\section*{No retreat of codeposited carbon when carbon is added to a Si--C--H--Cl mixture}

\subsection*{Statement}

Let a Si--C--H--Cl mixture deposit solids at fixed temperature $T$, fixed pressure $P$ and fixed amounts of Si, H and Cl. Let $c$ be the total amount of carbon in the system, gas and solids together. Then:

\begin{enumerate}
\item[(a)] the chemical potential $\mu_{\mathrm C}$ of carbon does not fall as $c$ rises;
\item[(b)] if solid carbon is saturated at $c_0$, it is saturated at every $c>c_0$;
\item[(c)] beyond $c_0$ all added carbon is deposited as solid carbon, while the gas and the amount of SiC stay as they were.
\end{enumerate}

\textbf{Conventions.} The gas is ideal, with a finite list of species $s$ that includes H$_2$ and CH$_4$. The solids $k$ are pure Si, SiC and C. Amounts are $n_s$ in the gas and $m_k$ in the solids, $N=\sum_s n_s$ and $x_s=n_s/N$. The molar Gibbs energies $g_s$ and $g_k$ belong to the pure species at $T$ and $P$, and $g_{\mathrm{SiC}}<g_{\mathrm{Si}}+g_{\mathrm C}$. With $b_j$ the amount of element $j$ and $A_{sj}$, $A_{kj}$ the atoms of $j$ per formula unit,
\begin{equation}
\sum_s A_{sj}n_s+\sum_k A_{kj}m_k=b_j,\qquad b_{\mathrm C}=c .
\end{equation}
All $b_j$ are positive, and every listed gas species has a positive amount in each equilibrium considered. The potentials are
\begin{equation}
\mu_s=g_s+RT\ln x_s,\qquad \mu_{\mathrm C}=\mu_{\mathrm{CH_4}}-2\mu_{\mathrm{H_2}} .
\end{equation}
Solid carbon is saturated when $\mu_{\mathrm C}=g_{\mathrm C}$; its amount may still be zero at the onset. The carbon activity is $a_{\mathrm C}=\exp[(\mu_{\mathrm C}-g_{\mathrm C})/RT]$.

\subsection*{First derivation: convexity of the minimum Gibbs energy}

The Gibbs energy of a state is
\begin{equation}
G=\sum_s n_s\left(g_s+RT\ln\frac{n_s}{N}\right)+\sum_k m_kg_k ,
\end{equation}
and $\partial G/\partial n_s=\mu_s$. Along a straight line on which the gas amounts change at rates $v_s$, with $V=\sum_s v_s$, the second derivative is
\begin{equation}
G''=RT\left(\sum_s\frac{v_s^2}{n_s}-\frac{V^2}{N}\right)
=RT\sum_s n_s\left(\frac{v_s}{n_s}-\frac{V}{N}\right)^2\ge 0 .
\end{equation}
Hence $G$ is convex in the amounts; continuity extends this to states with vanishing amounts.

Let $F(c)$ be the minimum of $G$ under the balances. It is attained, because the balances bound all amounts and $G$ is continuous. Take minimising states at $c'$ and $c''$ and mix their amounts with weights $1-\theta$ and $\theta$, where $0\le\theta\le1$. The mixed state obeys the balances at $(1-\theta)c'+\theta c''$, so
\begin{equation}
F\big((1-\theta)c'+\theta c''\big)\le(1-\theta)F(c')+\theta F(c'') .
\end{equation}
Thus $F$ is convex.

Its slope is $\mu_{\mathrm C}$. To see this, start from the equilibrium at $c$, add $t$ of CH$_4$ and remove $2t$ of H$_2$. For small $t$ of either sign this state is admissible at $c+t$. Its Gibbs energy is at least $F(c+t)$, equals $F(c)$ at $t=0$, and has slope $\mu_{\mathrm{CH_4}}-2\mu_{\mathrm{H_2}}=\mu_{\mathrm C}$ there. The one-sided slopes of $F$ therefore obey $F'_+\le\mu_{\mathrm C}\le F'_-$. Convexity gives $F'_-\le F'_+$, so
\begin{equation}
F'(c)=\mu_{\mathrm C}(c).
\end{equation}
The slope of a convex function does not fall, which proves (a).

For $t>0$, the added carbon can be placed in the solid, so $F(c+t)\le F(c)+tg_{\mathrm C}$ and $\mu_{\mathrm C}\le g_{\mathrm C}$. If $\mu_{\mathrm C}(c_0)=g_{\mathrm C}$, then for $c>c_0$
\begin{equation}
g_{\mathrm C}=\mu_{\mathrm C}(c_0)\le\mu_{\mathrm C}(c)\le g_{\mathrm C},
\end{equation}
which proves (b).

For (c), a convex function lies on or above its tangent, so $F(c)\ge F(c_0)+(c-c_0)g_{\mathrm C}$. The old state with $c-c_0$ of solid carbon added reaches this bound and is an equilibrium. There is no other. Between two minimising states $G$ would be constant, so $G''=0$ and $v_s/n_s=V/N$ for every $s$. The solids contain no hydrogen, so its balance gives $(V/N)b_{\mathrm H}=0$, and all $v_s$ vanish. The solids could then differ by the reaction Si + C $\to$ SiC alone, which changes $G$ because $g_{\mathrm{SiC}}<g_{\mathrm{Si}}+g_{\mathrm C}$. Hence the two states coincide.

\subsection*{Second derivation: exchange of two sets of potentials}

This route starts from the equilibrium conditions. There are element potentials $\mu_j$ such that
\begin{equation}
\mu_s=\sum_jA_{sj}\mu_j,\qquad \sum_jA_{kj}\mu_j\le g_k,
\end{equation}
with equality for each solid present. For CH$_4$ and H$_2$ the first condition reproduces $\mu_{\mathrm C}=\mu_{\mathrm{CH_4}}-2\mu_{\mathrm{H_2}}$.

Let one prime and two primes mark equilibria with element amounts $b'_j$ and $b''_j$. Multiply the balances of the first by the differences of potentials:
\begin{equation}
\sum_jb'_j(\mu''_j-\mu'_j)
=RT\sum_sn'_s\ln\frac{x''_s}{x'_s}
+\sum_km'_k\left(\sum_jA_{kj}\mu''_j-g_k\right).
\end{equation}
In the last sum, $g_k$ replaces $\sum_jA_{kj}\mu'_j$, since the two are equal wherever $m'_k>0$. No term of that sum is positive. By $\ln z\le z-1$, the gas term is at most $RTN'\sum_s(x''_s-x'_s)=0$. Therefore
\begin{equation}
\sum_jb'_j(\mu''_j-\mu'_j)\le0,\qquad
\sum_jb''_j(\mu'_j-\mu''_j)\le0,
\end{equation}
where the second inequality follows by exchanging the states. Their sum gives
\begin{equation}
\sum_j(b''_j-b'_j)(\mu''_j-\mu'_j)\ge0 .
\end{equation}
When carbon alone differs, this is $(c''-c')(\mu''_{\mathrm C}-\mu'_{\mathrm C})\ge0$, which proves (a). If $\mu'_{\mathrm C}=g_{\mathrm C}$ and $c''>c'$, then $\mu''_{\mathrm C}\ge g_{\mathrm C}$. The condition on solid carbon gives $\mu''_{\mathrm C}\le g_{\mathrm C}$, so equality holds and (b) is proved.

For (c), add $c-c_0$ of solid carbon to the saturated equilibrium. The old potentials still satisfy every condition, so the new state is an equilibrium. Compare it with any other equilibrium of the same element amounts. The two inequalities then become an equality. Since $\ln z=z-1$ requires $z=1$, the gas compositions agree, and the hydrogen balance fixes $N$. By (b), both states have $\mu_{\mathrm C}=g_{\mathrm C}$, so $\mu_{\mathrm{Si}}\le g_{\mathrm{SiC}}-g_{\mathrm C}<g_{\mathrm{Si}}$ and solid silicon is absent. The silicon balance fixes the amount of SiC, and the carbon balance fixes that of solid carbon. The states coincide.

\subsection*{What each route assumes}

Both routes use fixed $T$ and $P$, pure solid carbon in the list of phases, and fixed amounts of the other elements for (a) to (c).

The first route assumes that equilibrium is the minimum of $G$ and that $G$ is convex. The ideal-gas formula serves to prove convexity and uniqueness. The proofs of (a) and (b) carry over to non-ideal phases if $G$ is continuous and convex and is differentiable in the amounts of CH$_4$ and H$_2$.

The second route assumes the equilibrium conditions at the two compared states. It uses the ideal-gas logarithm and pure solids, but no minimisation, no derivative and no states between the two.

\subsection*{A model mixture}

Let the gas consist of H$_2$, HCl, SiCl$_4$ and CH$_4$, at a pressure equal to the standard pressure. All amounts are divided by that of silicon. The feed is 1 of SiCl$_4$, $h=$ 10 of H$_2$ and $c$ of elemental carbon. With $\xi$ of SiC and $m$ of solid carbon deposited,
\begin{equation}
\begin{aligned}
n_{\mathrm{SiCl_4}}&=1-\xi, & n_{\mathrm{HCl}}&=4\xi,\\
n_{\mathrm{CH_4}}&=c-m-\xi, & n_{\mathrm{H_2}}&=h-2(c-m),
\end{aligned}
\end{equation}
and $N=1+h-(c-m)+2\xi$. Saturation of SiC and the activity of carbon read
\begin{equation}
K_{\mathrm S}\,n_{\mathrm{SiCl_4}}n_{\mathrm{CH_4}}N^2=n_{\mathrm{HCl}}^4,
\qquad a_{\mathrm C}=K_{\mathrm C}\frac{n_{\mathrm{CH_4}}N}{n_{\mathrm{H_2}}^2}.
\end{equation}
The assumed equilibrium constants are $K_{\mathrm S}=$ 100 for SiCl$_4$ + CH$_4$ $\rightleftharpoons$ SiC + 4HCl, $K_{\mathrm C}=$ 20 for CH$_4$ $\rightleftharpoons$ C + 2H$_2$, and $K_{\mathrm F}=$ 1000 for Si + C $\rightleftharpoons$ SiC. The silicon activity $1/(K_{\mathrm F}a_{\mathrm C})$ is below 1 in all states listed, so no solid silicon forms.

Setting $a_{\mathrm C}=1$ and $m=0$ gives the onset of carbon codeposition at $c_0=$ 1.19. Beyond it, $m=c-c_0$.

\begin{center}
\begin{tabular}{cccc}
$c$ & $\xi$ & $m$ & $a_{\mathrm C}$\\
\hline
0.5 & 0.498 & 0 & 0.00671\\
1 & 0.892 & 0 & 0.398\\
1.5 & 0.941 & 0.311 & 1\\
2 & 0.941 & 0.811 & 1
\end{tabular}
\end{center}

The fixed amounts of the other elements are an essential premise. Starting from $c=$ 1.5, add 0.1 of carbon together with 15 of H$_2$. The conditions with $m=0$ now give $a_{\mathrm C}=$ 0.673, which is below 1, and the solid carbon disappears. For carbon fed with $r$ hydrogen atoms per carbon atom, the exchange inequality states that $\mu_{\mathrm C}+r\mu_{\mathrm H}$ does not fall.

How can the carbon activity fall when hydrogen is added with the carbon, although it never falls when carbon is added alone? The plot shows $a_{\mathrm C}$ against $c$ for two fixed amounts of H$_2$, $h=$ 10 and $h=$ 25, with 1 of SiCl$_4$ and the same equilibrium constants. Each curve rises to 1 and stays there, but the one for more hydrogen gets there at a larger $c$, so a step from the first curve to the second can lead out of saturation.

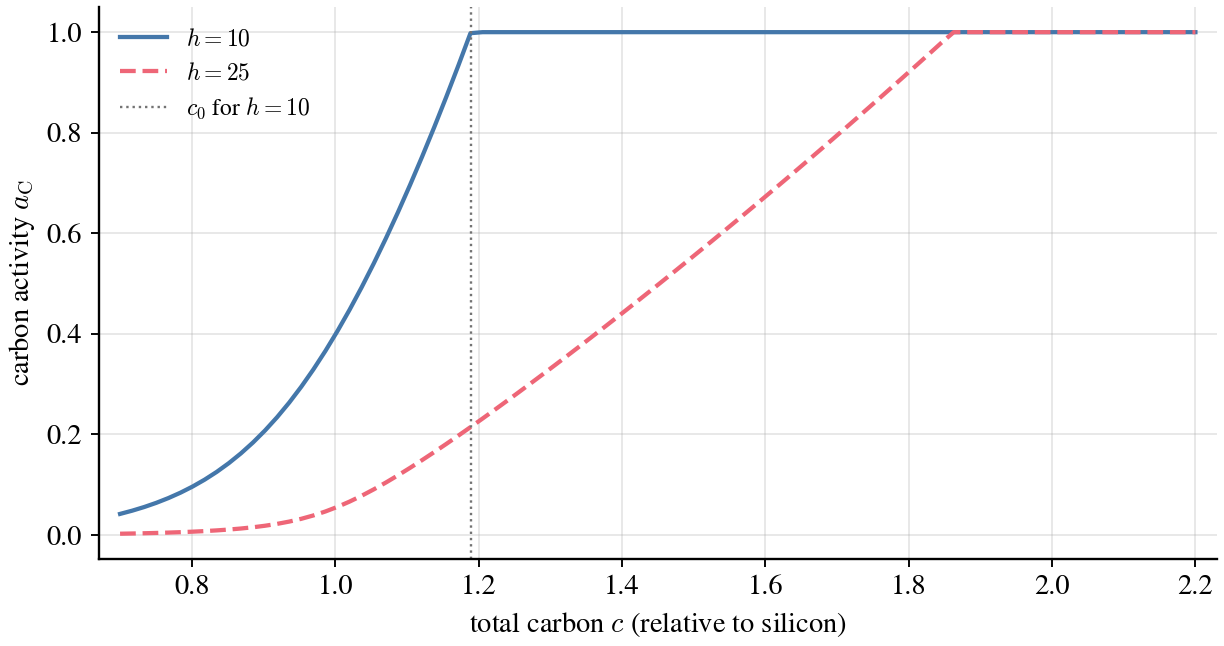

